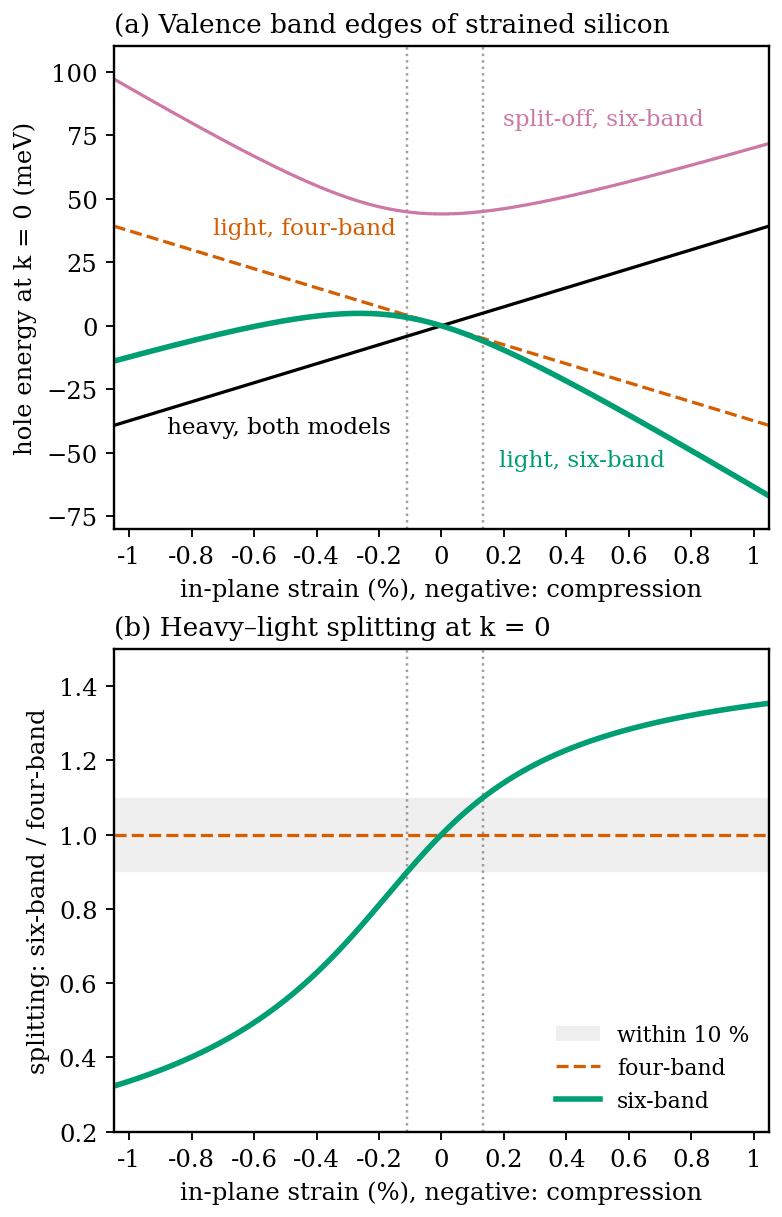

A silicon layer strained equally along both in-plane axes of a (001) surface has its heavy and light valence edges split. The simplest estimate, the four-band model, leaves out the split-off states. It shifts the heavy edge by $s$ and the light edge by $-s$, giving a splitting of $2|s|$, with $s$ proportional to the strain. These are the black and dashed orange lines in panel (a), drawn as hole energies, so that lower on the plot means nearer the top of the valence band. A hydrostatic shift common to all the bands is omitted.

The six-band model restores the split-off states, which lie an energy $\Delta$ away in the unstrained crystal. Read $\Delta$ from the pink curve at zero strain. Strain couples these states to the light edge with strength $\sqrt2\,|s|$, so for small strain the light edge is pushed down by about $2s^2/\Delta$. The teal curve accordingly lies below the orange line on both sides of zero. Under tension this push carries it away from the black line; under compression, towards it. Dividing the corrected splitting by the simple one gives

$$\frac{\text{six-band splitting}}{\text{four-band splitting}}\simeq 1+\frac{s}{\Delta}.$$

The relative error is thus of first order in the strain. An accuracy of 10 % requires $|s|\lesssim\Delta/10$. The black line rises by about 37 meV per percent of strain; with your value of $\Delta$, the limit comes out near 0.12 %.

Panel (b) tests this estimate against the full six-band result. The teal curve stays inside the grey band from about 0.11 % compression to 0.13 % tension. The range is lopsided because the curve bends: it is steeper on the compressive side and leaves the band sooner there. Within these limits, $2|s|$ is good enough for the edges at $k=0$. At 1 % compression, use panel (b) to find what fraction of the simple splitting survives.